Chuck bow against pattern scaling: InP on silicon

I want two unknowns from one series of bonds: the scaling error s₀ that the two patterns bring with them, and the silicon thickness h_S. From these follows the chuck bow that brings the marks into register.

Data

The wafers are 100 mm across, so R = 50 mm. InP lies on top, with thickness h_P = 625 ± 2 µm. Five pairs share the same thicknesses and the same s₀. Each pair bonds at a set bow b, the height of the contact face at its centre above its edge; b > 0 is a dome. After release I read the scaling

m = (radial position of silicon mark − radial position of InP mark)/r,

where r is the design radius. The readings are made for this exercise and rounded to two decimals.

b (µm)    m (ppm)
-10.0    -6.74
-5.0    -4.36
0    -2.07
5.0    0.14
10.0    2.53

Each m has an independent, normally distributed error of standard deviation σ = 0.05 ppm, rounding included. For the fit I take b and R as free of error.

Find s₀, h_S and the compensating bow b*, with their standard uncertainties.

Model

Both wafers are flat when free and uniform through their thickness. On the chuck they take a spherical shape whose contact face has curvature k. I assume no net in-plane force in either wafer and keep first order in k and s₀. The strain across a wafer is then ε₀ + kz, with z measured from its mid-plane. Its integral over the thickness h is ε₀h, so zero force gives ε₀ = 0: the mid-plane keeps its length.

The silicon mid-plane has radius 1/k − h_S/2, the InP mid-plane 1/k + h_P/2. Carried along the sphere's normals to the contact face, the marks lie at arc lengths

silicon: r(1 + s₀)/(1 − kh_S/2)
InP: r/(1 + kh_P/2).

Their difference divided by r is, to first order,

m = s₀ + k(h_P + h_S)/2.

The dome stretches the silicon face and compresses the InP face, so the two thicknesses add. The bond does not slip. Release therefore multiplies the offset between marks by 1 plus a small strain, which changes m at second order.

The bow of a sphere is b = [1 − √(1 − k²R²)]/k, which to first order is kR²/2. Hence

m = s₀ + gb, g = (h_P + h_S)/R².

Setting m = 0 gives

b* = −s₀R²/(h_P + h_S).

A scaling error of magnitude s needs a bow of magnitude sR²/(h_P + h_S), with the sign opposite to s₀.

Inversion

The set bows sum to zero, so the least-squares line separates:

s₀ = Σm/5, g = Σbm/S, S = Σb².

I get s₀ = −2.10 ppm and g = 0.461 ppm/µm. Then h_P + h_S = gR² = 1152 µm, and subtracting the InP leaves h_S = 527 µm. The compensating bow is b* = −s₀/g = 4.56 µm, a dome.

The fitted line rises through m = 0 at b* = 4.56 µm, the bow that brings the marks into register. It shows m = s₀ + gb against the set bow, with s₀ and g held at their fitted values, together with the five readings.

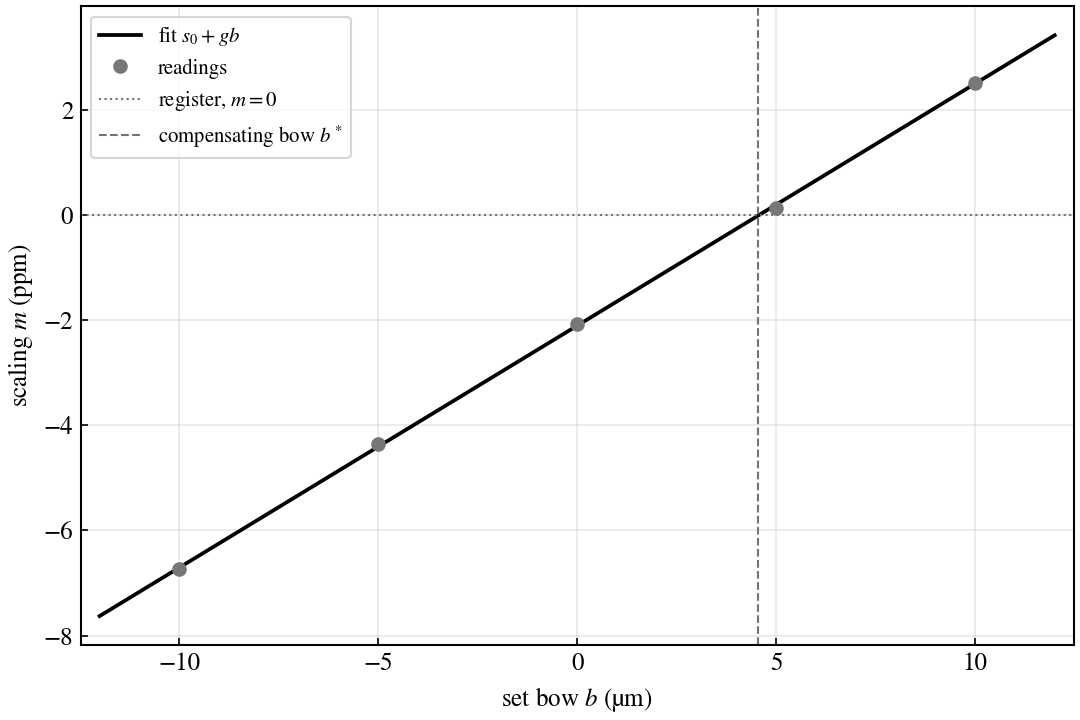

The residuals give χ² = 3.38. With five readings and two fitted parameters the expectation is 3 and the standard deviation √6, so χ² lies within one standard deviation of its expectation.

How the errors carry through

Because Σb = 0, the errors of s₀ and g are uncorrelated:

u(s₀) = σ/√5 = 0.022 ppm
u(g) = σ/√S = 0.0032 ppm/µm.

The thickness takes the slope error times R², together with the independent InP error:

u(h_S) = √[R⁴u(g)² + u(h_P)²] = 8.2 µm.

For the bow, δb* = −(δs₀ + b*δg)/g, so

u(b*) = (σ/g)√(1/5 + b*²/S) = 0.058 µm.

At the wafer edge this bow uncertainty means a registration uncertainty of gR·u(b*) = 1.3 nm. A flat chuck would leave an offset of |s₀|R = 105 nm there.

Gauge errors act differently. Let the true bow be (1 + q)b + c, where b is the reading. The fitted intercept becomes s₀ + c(h_P + h_S)/R² and the fitted slope g = (1 + q)(h_P + h_S)/R², but the line still crosses zero at the reading that gives register. I can therefore set b* on the same gauge without knowing q or c. The two inferred parameters do suffer:

– An assumed zero offset c = 0.2 µm with q = 0 shifts the inferred s₀ by 0.092 ppm, more than u(s₀).
– An assumed span error q = 1 % with c = 0 makes the inferred h_S too large by 11 µm, more than u(h_S).

Check against the label

The silicon box says 525 µm, a value I kept out of the fit. The inferred h_S agrees with it within u(h_S). If I now take both nominal thicknesses as exact, the slope is no longer fitted and its error term drops out: b* = 4.57 ± 0.049 µm, with a smaller uncertainty than the two-parameter fit gives.